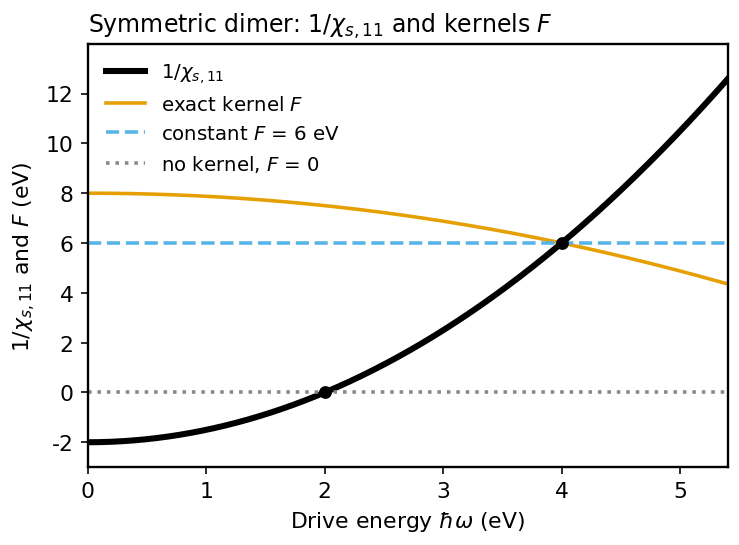

**Figure 1.** Graphical solution for the visible excitation of a symmetric two-site Hubbard dimer with two electrons (hopping 1 eV, on-site repulsion 3 eV). Black: inverse Kohn–Sham response $1/\chi_{s,11}$, where $\chi_{s,11}$ is the occupation change of site 1 per unit potential applied there. Other lines: three choices of the kernel $F=f_{11}-f_{12}-f_{21}+f_{22}$, where $f_{ij}$ is the change in the Hartree and exchange-correlation potential on site $i$ per unit occupation change on site $j$. Dots mark poles of the resulting response $\chi_{11}$.

Because $1/\chi_{11}=1/\chi_{s,11}-F$, an excitation appears wherever the black curve meets the kernel. The angle of the meeting carries the strength: the residue $R$ of the pole is the reciprocal of the difference between the two slopes. The exact and the constant 6 eV kernel pass through the same right-hand dot and so give the same excitation energy. Between 3 and 5 eV the black curve climbs by about 8 eV, a mean slope of 4, while the exact kernel falls by about 2 eV, a slope of −1. Hence $R=1/(4+1)=0.20$ for the exact kernel, but $1/4=0.25$ for the constant one. A kernel that falls through the crossing thus gives a weaker transition than a constant kernel through the same point, and the steeper its fall, the weaker the transition.

For any constant kernel the rule becomes a scaling law. The black curve is $[(\hbar\omega)^2-4]/2$ in eV, so its slope equals the drive energy in eV, and a pole at energy $\Delta$ has $R=(1\ \text{eV})/\Delta$. The law can be used in reverse, to find the constant $F$ that would reproduce the exact residue of 0.20. The pole must then sit at 5 eV, and the height of the black curve there is the required $F$, which lies above every value of the exact kernel. The strength is now right, but the excitation energy is 1 eV too high. In this dimer, no constant kernel can deliver both.